Dear colleague,

The jumps in heat capacity, thermal expansion and compressibility at a glass transition obey an inequality. It tells you whether one frozen structural variable can account for your data. Here is the full derivation, followed by a reading of each term as something you can measure.

## Premises and conventions

Take a fixed amount of material under hydrostatic pressure $p$ at temperature $T>0$, with volume $V>0$. I use four premises.

1. The structure is described by internal order parameters $\xi=(\xi_1,\dots,\xi_n)$. The Gibbs energy $G(T,p,\xi)$ is twice continuously differentiable, and at fixed $\xi$
$$S=-\frac{\partial G}{\partial T},\qquad V=\frac{\partial G}{\partial p}.\tag{1}$$
2. In the liquid, $\xi$ follows its equilibrium value $\xi^{\rm eq}(T,p)$, where $\partial G/\partial\xi_i=0$ for every $i$.
3. At this equilibrium the matrix $H_{ij}=\partial^2G/\partial\xi_i\partial\xi_j$ is positive definite.
4. In the glass, $\xi$ is constant. At the transition it has the value that the liquid has at the same $T$ and $p$.

The response functions are
$$C_p=T\frac{dS}{dT},\qquad \alpha=\frac1V\frac{dV}{dT},\qquad \kappa=-\frac1V\frac{dV}{dp},\tag{2}$$
with $p$ held constant in the first two and $T$ in the third. For the liquid the derivatives include the motion of $\xi^{\rm eq}$; for the glass they are taken at fixed $\xi$. The symbol $\Delta$ means liquid minus glass at the transition. $C_p$ and $V$ refer to the same amount of material, for instance one mole.

By premise 4 both states have the same $(T,p,\xi)$ at the transition, so $S$ and $V$ are continuous there. Their slopes can differ, because $\xi$ moves in the liquid and stays put in the glass.

## How the order parameters move

Define two column vectors that say how strongly each order parameter couples to entropy and to volume:
$$s_i=\frac{\partial S}{\partial\xi_i}=-\frac{\partial^2G}{\partial T\,\partial\xi_i},\qquad v_i=\frac{\partial V}{\partial\xi_i}=\frac{\partial^2G}{\partial p\,\partial\xi_i}.\tag{3}$$

The equilibrium condition $\partial G/\partial\xi_i=0$ holds at every $(T,p)$ of the liquid, so its total differential vanishes:
$$-s_i\,dT+v_i\,dp+\sum_jH_{ij}\,d\xi_j^{\rm eq}=0.$$
A positive definite matrix has an inverse. The implicit function theorem therefore makes $\xi^{\rm eq}$ differentiable, and
$$d\xi^{\rm eq}=H^{-1}(s\,dT-v\,dp).\tag{4}$$

## The three jumps

By the chain rule, the slopes of $S$ and $V$ in the liquid are those at fixed $\xi$ plus the contributions $s^{\mathsf T}d\xi^{\rm eq}$ and $v^{\mathsf T}d\xi^{\rm eq}$. The fixed-$\xi$ slopes are those of the glass and cancel in the difference. Inserting (4) into (2) gives
$$\frac{\Delta C_p}{T}=s^{\mathsf T}H^{-1}s,\qquad V\Delta\alpha=v^{\mathsf T}H^{-1}s,\qquad V\Delta\kappa=v^{\mathsf T}H^{-1}v.\tag{5}$$
In the last expression the minus sign in the definition of $\kappa$ cancels the minus sign in front of $v\,dp$.

The inverse of a positive definite matrix is positive definite. Hence $\Delta C_p\ge0$ and $\Delta\kappa\ge0$, while $\Delta\alpha$ may have either sign.

## The inequality

Suppose $\Delta\alpha\ne0$. By (5), neither $s$ nor $v$ can then vanish, so $\Delta\kappa>0$. For any real number $x$, positive definiteness gives
$$0\le(s-xv)^{\mathsf T}H^{-1}(s-xv)=\frac{\Delta C_p}{T}-2xV\Delta\alpha+x^2V\Delta\kappa.\tag{6}$$
The cross terms combine because $H^{-1}$ is symmetric. The right side is a parabola in $x$ that opens upwards. Setting its derivative to zero gives the minimum at
$$x_*=\frac{\Delta\alpha}{\Delta\kappa}.\tag{7}$$
At this point (6) becomes
$$\frac{\Delta C_p}{T}-\frac{V(\Delta\alpha)^2}{\Delta\kappa}\ge0.\tag{8}$$
Multiplication by the positive quantity $\Delta\kappa/[V(\Delta\alpha)^2]$ yields the Prigogine–Defay inequality,
$$\boxed{\;\Pi\equiv\frac{\Delta C_p\,\Delta\kappa}{T\,V\,(\Delta\alpha)^2}\ge1\;}\tag{9}$$

## When equality holds

The left side of (8) equals $r^{\mathsf T}H^{-1}r$ with $r=s-x_*v$. Since $H^{-1}$ is positive definite, this is zero exactly when $r=0$. Thus
$$\Pi=1\quad\Longleftrightarrow\quad s=x_*v.\tag{10}$$

With a single order parameter, $s$ and $v$ are two nonzero numbers and are necessarily proportional. The factor of proportionality is $x_*$, by (5), so $\Pi=1$.

Conversely, let $\Pi=1$ with any number of order parameters. Then (4) becomes
$$d\xi^{\rm eq}=H^{-1}v\,(x_*\,dT-dp).$$
At the transition, every small change of $T$ and $p$ moves the structure along the same direction $H^{-1}v$. One scalar, with differential $d\eta=x_*dT-dp$, therefore fixes the structural contributions to both entropy and volume. In this sense a single order parameter suffices, even if the microscopic description contains several. If you find $\Pi>1$ and accept the premises, at least two are required.

## What the difference means in the laboratory

Start at the transition and change temperature and pressure together along a path of slope $dp/dT=x$. From (5), the slopes of volume and entropy along this path differ between liquid and glass by
$$\Delta\frac{dV}{dT}=V\Delta\alpha-xV\Delta\kappa,\qquad \Delta\frac{dS}{dT}=\frac{\Delta C_p}{T}-xV\Delta\alpha.\tag{11}$$
At $x=x_*$ the volume difference vanishes: liquid and glass change volume at the same rate. The entropy difference becomes the left side of (8). The inequality thus says that on the path where structural rearrangement leaves no trace in the volume, it can still take up entropy on heating, but cannot give it off.

This splits the heat-capacity jump into two parts:
$$\Delta C_p=\underbrace{\frac{TV(\Delta\alpha)^2}{\Delta\kappa}}_{\Delta C_p/\Pi}+\underbrace{T\,r^{\mathsf T}H^{-1}r}_{\Delta C_p(1-1/\Pi)}.\tag{12}$$
The first part is what a single order parameter would give for the same $\Delta\alpha$ and $\Delta\kappa$. The second part requires further structural freedom.

## A microscopic example

A model with independent defects shows where $\Pi>1$ can come from. Let $n_i$ be the number of defects of type $i$, treated as continuous, on $N$ available sites, with $n_i\ll N$. Each defect adds a constant energy $e_i$ and a constant volume $w_i$, hence an enthalpy $h_i=e_i+pw_i$. With a defect-free part $G_0(T,p)$ and the dilute mixing entropy,
$$G=G_0+\sum_i\left[n_ih_i+k_BT\,n_i\left(\ln\frac{n_i}{N}-1\right)\right].$$
Setting $\partial G/\partial n_i=h_i+k_BT\ln(n_i/N)$ to zero gives $n_i=Ne^{-h_i/k_BT}$. The definitions in (3) give $s_i=-k_B\ln(n_i/N)=h_i/T$ and $v_i=w_i$. The matrix $H$ is diagonal with entries $k_BT/n_i$. Equation (5) then reads
$$\Delta C_p=\frac{\sum_in_ih_i^2}{k_BT^2},\qquad V\Delta\alpha=\frac{\sum_in_ih_iw_i}{k_BT^2},\qquad V\Delta\kappa=\frac{\sum_in_iw_i^2}{k_BT}.$$
Inserting these into (9) and using Lagrange's identity for the sums, we obtain
$$\Pi-1=\frac{\sum_{i<j}n_in_j\,(h_iw_j-h_jw_i)^2}{\left(\sum_in_ih_iw_i\right)^2}.\tag{13}$$
Equality requires $h_iw_j=h_jw_i$ for every pair. If all $w_i$ are nonzero, this means that every defect type has the same enthalpy per unit of added volume. Two types with different ratios give $\Pi>1$.

## Numbers for a model boron trioxide glass

Consider a free-standing piece of a model boron trioxide passivation glass whose transition lies at 550 K. The molar volume and all three jumps below are assumed parameters, so the results describe this model and not a measured glass.

| Quantity | Assumed value |
|---|---|
| $V$ | 40 cm³/mol |
| $\Delta C_p$ | 40 J/(mol K) |
| $\Delta\alpha$ | 3 × 10⁻⁴ K⁻¹ |
| $\Delta\kappa$ | 2.5 × 10⁻¹⁰ Pa⁻¹ |

Equation (9) gives
$$\Pi=\frac{\Delta C_p\,\Delta\kappa}{T\,V\,(\Delta\alpha)^2}=$$
5.05.

This exceeds 1, so the model's jumps satisfy the inequality and cannot come from a single order parameter. With the other inputs unchanged, a single order parameter would require $\Delta\kappa=TV(\Delta\alpha)^2/\Delta C_p$, which is 4.95 × 10⁻¹¹ Pa⁻¹. This is also the smallest compressibility jump that the inequality permits.

The path on which liquid and glass change volume at the same rate has the slope $x_*=$ 1.20 × 10⁶ Pa/K. By (12), the part of $\Delta C_p$ that one order parameter can carry is 7.92 J/(mol K). The remaining 32.1 J/(mol K) belongs to structural changes that take up entropy along this path without contributing to the volume. The model therefore needs at least two frozen order parameters.

$\Delta\kappa$ is varied in the plot of the two parts of $\Delta C_p$ from (12), with $T=$ 550 K, $V=$ 40 cm³/mol, $\Delta C_p=$ 40 J/(mol K) and $\Delta\alpha=$ 3 × 10⁻⁴ K⁻¹ held fixed. At the smallest allowed $\Delta\kappa$ one order parameter carries the whole heat-capacity jump, and its part shrinks as $\Delta\kappa$ grows. Below that limit the second part would be negative, which the inequality forbids.

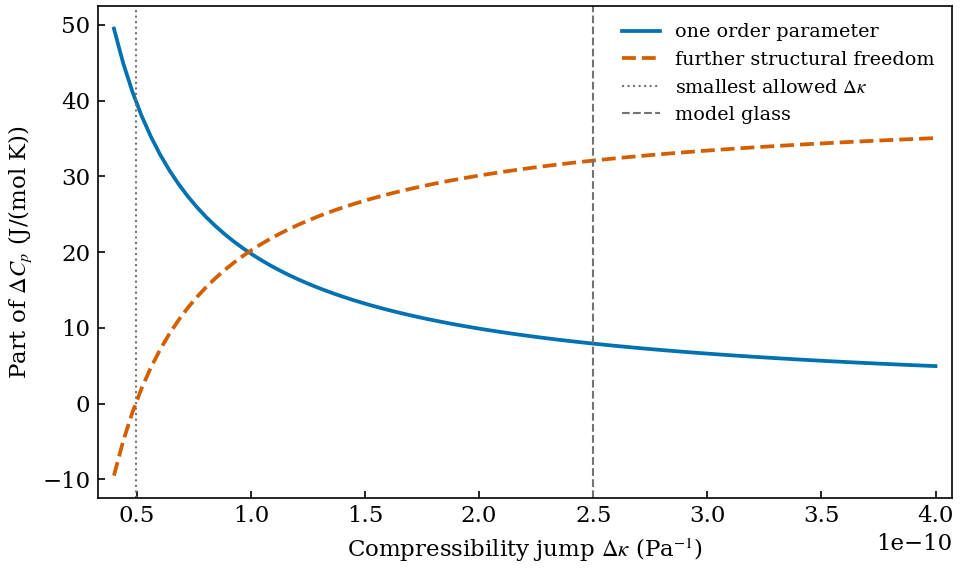

